\section*{How does moving the inner furnace temperatures change a certified D-efficiency?}

I am planning runs of an oxidation furnace. The response is the thickness of a gate oxide, and I fit it by a quadratic in the furnace temperature. The allowed window is 1170 K $\pm$ 30 K. My plan has 40 runs, split equally over four equally spaced temperatures: the two ends of the window and an inner pair at 1170 K $\pm$ 10 K.

I certify a plan by its largest normalised prediction variance $d_{\max}$ in the window. With $p$ coefficients in the model, the D-efficiency is at least $p/d_{\max}$, and our rule releases a plan if this floor is 0.8 or more. My plan misses the mark.

Suppose I keep the end temperatures and the equal split, and change the offset of the inner pair from 10 K to

\begin{itemize}
\item 6 K,
\item zero, so that both inner groups run at the centre,
\item 14 K,
\item 18 K.
\end{itemize}

In which direction does the floor move each time, and by how much? Does the true D-efficiency move with it?

\section*{Answer}

Moving the pair inward lowers the floor a little. Moving it outward first raises the floor and then cuts it sharply. The true efficiency falls all the way as the pair moves outward, so your release rule can prefer the less efficient of two plans.

\subsection*{Conventions and the bound}

Let $x=(T-T_c)/H$, where $T_c$ is the centre and $H$ the half-width of the window, so that $-1\le x\le 1$. The model is
\begin{equation}
y=\beta_0+\beta_1x+\beta_2x^2+\varepsilon ,\qquad f(x)=(1,x,x^2)^{T},\qquad p=3 ,
\end{equation}
with uncorrelated errors of zero mean and equal variance $\sigma^2$, fitted by least squares. A design puts the fraction $w_i$ of its $N$ runs at $x_i$. Its information matrix and normalised prediction variance are
\begin{equation}
M=\sum_i w_i f(x_i)f(x_i)^{T},\qquad
d(x)=f(x)^{T}M^{-1}f(x)=\frac{N\,\mathrm{Var}\,\hat y(x)}{\sigma^2}.
\end{equation}
Let $M_*$ have the largest determinant that any choice of points in the window and of weights can give, and let $x_j^*$, $w_j^*$ be the points and weights of such an optimal design. The D-efficiency is $E=(\det M/\det M_*)^{1/p}$.

For nonsingular $M$, the eigenvalues of $M^{-1/2}M_*M^{-1/2}$ are positive. Their geometric mean is $1/E$, and it cannot exceed their arithmetic mean:
\begin{equation}
\frac1E\le\frac1p\,\mathrm{tr}\,(M^{-1}M_*)
=\frac1p\sum_j w_j^*\,d(x_j^*)\le\frac{d_{\max}}{p}.
\end{equation}
Hence $E\ge B$ with $B=p/d_{\max}$. The optimal points and weights drop out in the last step, which is why you can compute $B$ without knowing them.

\subsection*{Prediction by reasoning}

Write the inner pair as $x=\pm a$ with $0\le a<1$. Your present plan has $a=1/3$. The design is symmetric, so the estimate of the odd part $\beta_1x$ is uncorrelated with that of the even part $\beta_0+\beta_2x^2$, and their variances add.

\textbf{At the ends of the window.} The even part is a straight line in $x^2$, fitted to two averages: that of the end runs and that of the inner runs. The line passes through both. At $x=\pm1$ its variance is therefore that of an average over half the runs, which contributes 2 to $d$ wherever the inner pair sits. The odd part contributes $1/m_2$, where $m_2=(1+a^2)/2$ is the mean of $x^2$ over the runs. Moving the inner pair outward raises $m_2$, pins the slope better and lowers $d(\pm1)$.

\textbf{At the centre.} Here the even part is extrapolated from $x^2=a^2$ and $x^2=1$ to $x^2=0$. The two averages enter with weights $1/(1-a^2)$ and $-a^2/(1-a^2)$. Both grow in magnitude as the pair moves outward, so $d(0)$ rises.

\textbf{Which place sets the maximum?} As a function of $x^2$, the even part of $d$ is a sum of squares of linear functions and the odd part is linear. So $d$ is convex in $x^2$, and its maximum lies at the centre or at the ends. For $a=1/3$ the ends give 3.80 and the centre gives 2.56, so the ends set the floor.

The signs and rough sizes follow:

\begin{itemize}
\item \emph{Inward:} the floor drops, but not far. Since $m_2\ge 1/2$, the end variance cannot exceed 4, and the floor cannot fall below $3/4$. It starts from 0.789.
\item \emph{Outward, while the ends still set the maximum:} the floor rises.
\item \emph{Further outward:} the centre takes over and the floor falls. This fall has no positive lower limit, because the extrapolation weights diverge as $a\to1$.
\end{itemize}

For the true efficiency we need the determinant, which is $m_2$ times the variance of $x^2$ over the runs:
\begin{equation}
\det M=\frac{1+a^2}{2}\cdot\frac{(1-a^2)^2}{4}
=\frac{(1-a^4)(1-a^2)}{8}.
\end{equation}
Both factors in the last numerator fall as $a$ grows. The true efficiency therefore rises for every inward move and falls for every outward move. In the first outward stretch, floor and efficiency move in opposite directions.

\subsection*{Calculation}

Adding the even and odd parts gives
\begin{equation}
d(x)=\frac{2\left[(x^2-a^2)^2+(1-x^2)^2\right]}{(1-a^2)^2}+\frac{2x^2}{1+a^2},
\end{equation}
and so
\begin{equation}
d(\pm1)=2+\frac{2}{1+a^2},\qquad
d(0)=\frac{2(1+a^4)}{(1-a^2)^2},\qquad
B=\frac{3}{\max\{d(\pm1),\,d(0)\}} .
\end{equation}

To compare $B$ with the true efficiency, we need the optimum. Try equal weights at $x=-1,0,1$. This design has $\det M=4/27$ and
\begin{equation}
d(x)=3-\frac92\,x^2(1-x^2)\le 3=p .
\end{equation}
Its own floor is 1, so the bound proves it optimal. Therefore
\begin{equation}
E=\left[\frac{27}{32}(1-a^4)(1-a^2)\right]^{1/3}.
\end{equation}

With $a$ equal to the offset divided by 30 K, your cases are:

\begin{center}
\begin{tabular}{cccccc}
Offset (K) & $a$ & $d(\pm1)$ & $d(0)$ & Floor $B$ & Efficiency $E$\\
\hline
0 & 0 & 4 & 2 & 0.750 & 0.945\\
6 & 0.200 & 3.92 & 2.17 & 0.765 & 0.932\\
10 (present) & 0.333 & 3.80 & 2.56 & 0.789 & 0.905\\
14 & 0.467 & 3.64 & 3.42 & 0.824 & 0.857\\
18 & 0.600 & 3.47 & 5.52 & 0.544 & 0.778
\end{tabular}
\end{center}

Case by case:

\begin{itemize}
\item \textbf{To 6 K:} the floor drops by 0.0248, while the efficiency gains 0.0269.
\item \textbf{To zero:} the floor drops by 0.0395 and reaches its limit of $3/4$. The efficiency gains 0.0401 and is the highest in the table.
\item \textbf{To 14 K:} the floor rises by 0.0342, while the efficiency loses 0.0481.
\item \textbf{To 18 K:} the centre now sets the maximum. The floor drops by 0.246 and the efficiency by 0.127.
\end{itemize}

\textbf{Small changes.} While the ends set the maximum,
\begin{equation}
\frac{dB}{da}=\frac{3a}{(2+a^2)^2},\qquad
\frac{dE}{da}=-\frac{2a(1+3a^2)}{3(1-a^4)}\,E .
\end{equation}
At your present plan, a step of 4 K changes the floor by about 0.0299 and the efficiency by about 0.0362, with opposite signs. The slope of $B$ itself grows with $a$ in this range. That is why the outward step to 14 K moves the floor by more than the inward step to 6 K, although both steps have the same length.

\textbf{The turning point.} Equating $d(\pm1)$ and $d(0)$ gives
\begin{equation}
a^4+4a^2-1=0,\qquad a^2=\sqrt5-2,\qquad
B=\frac{3(5-\sqrt5)}{10}.
\end{equation}
In your window this is an offset of 14.6 K with a floor of 0.829. No other offset of the inner pair gives a higher floor, since $d(\pm1)$ falls and $d(0)$ rises with $a$. The true efficiency there is 0.847, below the 0.905 of your present plan.

The floor $B$ rises to a sharp peak at the turning point and then drops steeply. It is plotted with the true efficiency $E$ against the offset of the inner pair, for end temperatures fixed at 1170 K $\pm$ 30 K and an equal split of the runs. The floor clears the required 0.8 only in a narrow range around its peak, whereas the efficiency is above that mark throughout this range and at every smaller offset.

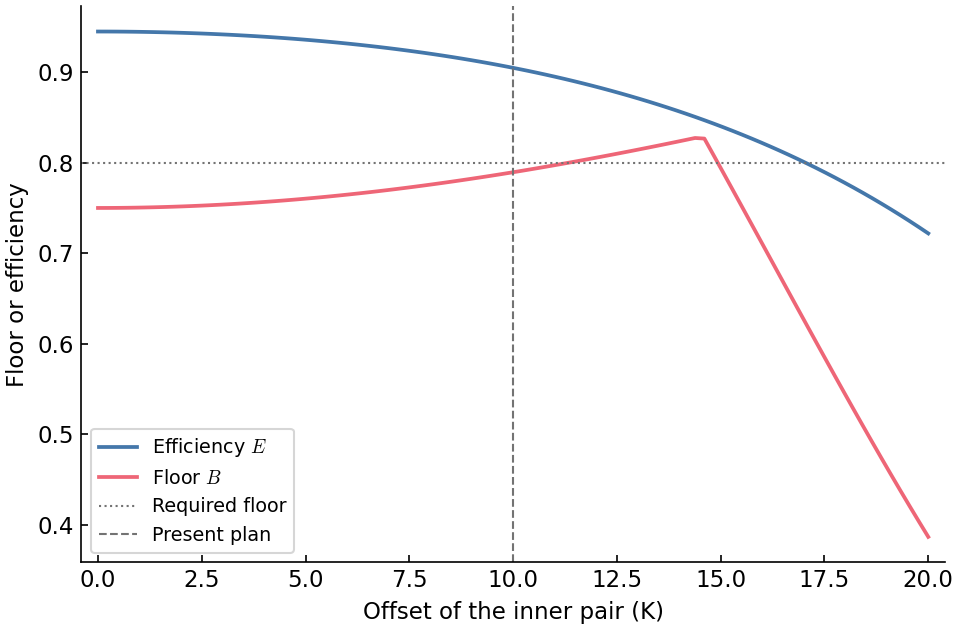

\subsection*{Why the floor and the efficiency disagree}

The proof has two inequalities. Its middle expression averages $d$ over the optimal design, which has two thirds of its weight at the ends and one third at the centre. This gives an intermediate bound:
\begin{equation}
E\;\ge\;\frac{9}{2d(\pm1)+d(0)}\;\ge\;B .
\end{equation}
For your present plan the three values are 0.905, 0.886 and 0.789. For the offset of 14 K they are 0.857, 0.840 and 0.824. The first two fall on this outward move and the third rises. The average counts the growing variance at the centre, whereas the maximum ignores it until it overtakes the ends. At the turning point the two variances are equal, so the second inequality becomes an equality there.

\subsection*{What this means for your release rule}

Your plan misses the required floor of 0.8, yet its efficiency is 0.905. The plan with the 14 K offset passes, with the lower efficiency 0.857. A floor above the mark proves that a plan is good enough. A floor below the mark does not by itself show that the efficiency is below the mark, and a higher floor does not make one plan better than another.

The floor also has a meaning in runs. The determinant of the total information $NM$ is $N^p\det M$, so a rival design needs at least $EN\ge BN$ runs to match it. For your present 40 runs, the floor alone guarantees that no design in this window reaches the same determinant with fewer than 31.6 runs. Using the known optimum tightens that figure to 36.2.

If D-efficiency is your goal and the quadratic model holds, move the inner pair inward. If you need to pass the rule without using the optimum, the 14 K offset does so, at an efficiency of 0.857.